Dear Marta,

A field of 10⁷ V/m across CH₃F gas turns the molecular dipoles towards the field, and the response bends away from a straight line at order $E^3$. The problem below finds the size of that bend for a model gas of this kind.

**Problem**

A closed cell holds a model of CH₃F gas: free, rigid, classical dipoles with a scalar polarisability. The gas is ideal, un-ionised and in thermal equilibrium, and the field leaves its density unchanged.

- Temperature: $T$ = 300 K
- Pressure: $p$ = 10⁵ Pa
- Macroscopic static field: $E$ = 10⁷ V/m
- Dipole moment, assumed: $\mu$ = 1.9 D = 6.34 × 10⁻³⁰ C m
- Polarisability volume, assumed: $\alpha'$ = 2.5 Å³, so that $\alpha=4\pi\varepsilon_0\alpha'$ = 2.78 × 10⁻⁴⁰ C m²/V

Find (a) the low-field molar polarisation and relative permittivity, (b) the cubic term in the mean orientation, and (c) the resulting change in permittivity. I use SI units and define $\varepsilon=1+P/(\varepsilon_0E)$ at every field, where $P$ is the polarisation.

**Solution: the orientation**

Let $F$ be the local field on a molecule and $\theta$ the angle between dipole and field. The orientation energy is $-\mu F\cos\theta$; the induced dipole adds an energy independent of angle, because $\alpha$ is a scalar. With $u=\cos\theta$ and $x=\mu F/kT$, the Boltzmann factor gives

$$Z=\int_{-1}^{1}e^{xu}\,du=\frac{2\sinh x}{x},\qquad \langle\cos\theta\rangle=\frac{d\ln Z}{dx}=\coth x-\frac1x\equiv L(x).$$

Since $\sinh x/x=1+x^2/6+x^4/120+\dots$, its logarithm is $x^2/6-x^4/180+\dots$, and differentiation yields

$$L(x)=\frac{x}{3}-\frac{x^3}{45}+O(x^5).$$

The cubic term therefore lowers the linear orientation by the fraction $x^2/15$.

How far can the cubic form stand in for the full orientation $L(x)$? The plot shows both against $x$, the only parameter, together with the linear term alone. At $x=1$ the cubic form still lies almost on $L(x)$ while the straight line is already visibly too high; beyond $x=2$ the cubic form turns over and falls, whereas $L(x)$ keeps rising.

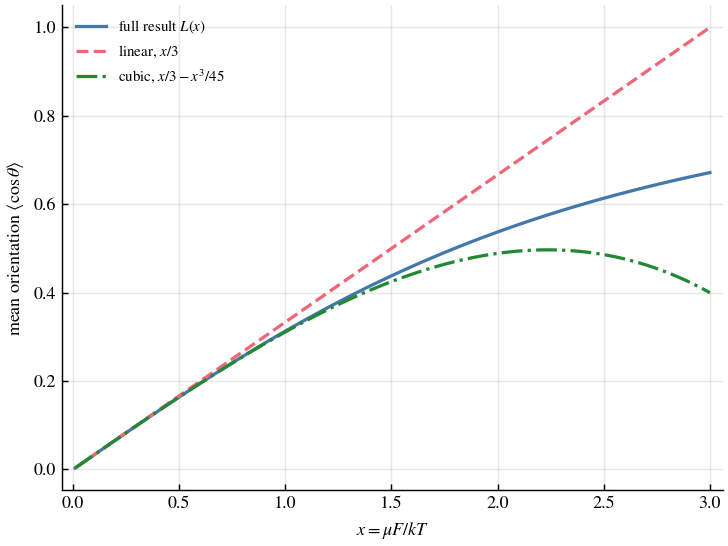

**The permittivity**

With number density $n=p/kT$, the polarisation is $P=n[\alpha F+\mu L(x)]$. I take the Lorentz local field, $F=E+P/(3\varepsilon_0)$, which assumes that neighbours inside the Lorentz sphere add no mean field. The definition of $\varepsilon$ then gives $F=(\varepsilon+2)E/3$, so

$$y\equiv\frac{\varepsilon-1}{\varepsilon+2}=\frac{P}{3\varepsilon_0F}=\frac{n}{3\varepsilon_0}\left[\alpha+\frac{\mu^2}{3kT}\left(1-\frac{x^2}{15}+\dots\right)\right].$$

Letting $x\to0$ leaves the Debye equation. Multiplied by the molar volume $V_m=N_A/n$, it reads

$$P_m=V_m\,\frac{\varepsilon-1}{\varepsilon+2}=\frac{N_A\alpha}{3\varepsilon_0}+\frac{N_A\mu^2}{9\varepsilon_0k}\,\frac1T .$$

**(a) Low field**

The intercept against $1/T$ is 6.31 cm³/mol, and the slope is 2.20 × 10⁴ cm³ K/mol. At 300 K they add up to $P_m$ = 79.6 cm³/mol.

The density is $n$ = 2.41 × 10²⁵ m⁻³, hence $V_m$ = 2.49 × 10⁴ cm³/mol and $y=P_m/V_m$ = 0.00319. Solving for the permittivity,

$$\varepsilon=\frac{1+2y}{1-y},$$

gives a low-field value of 1.00960.

**(b) The cubic term**

The local field is $F=(\varepsilon+2)E/3$ = 1.0032 × 10⁷ V/m. The dipole energy $\mu F$ = 6.36 × 10⁻²³ J stands against $kT$ = 4.14 × 10⁻²¹ J, so $x$ = 0.0154. From this,

- linear term: $x/3$ = 0.00512
- cubic correction: $-x^3/45$ = −8.04 × 10⁻⁸
- fractional reduction: $x^2/15$ = 1.57 × 10⁻⁵

**(c) The change in permittivity**

The orientational part of $y$ is $b=n\mu^2/(9\varepsilon_0kT)$ = 0.00294, and the cubic term changes $y$ by $\delta y=-bx^2/15$. Because $d\varepsilon/dy=3/(1-y)^2=(\varepsilon+2)^2/3$,

$$\delta\varepsilon=-\frac{(\varepsilon+2)^2}{45}\,b\,x^2 .$$

The low-field $\varepsilon$ may stand on the right, since correcting it alters $\delta\varepsilon$ at order $E^4$. The result is $\delta\varepsilon$ = −1.39 × 10⁻⁷.

The same change can be expressed as a warming. At fixed density the orientational term varies as $1/T$, so to first order a warming of

$$\delta T=\frac{x^2}{15}\,T$$

lowers $\varepsilon$ by the same amount. For the model gas $\delta T$ = 4.71 mK. An uncorrected warming of this size between the low-field and high-field readings would change $\varepsilon$ as much as the bend does.

Yours,
Henrik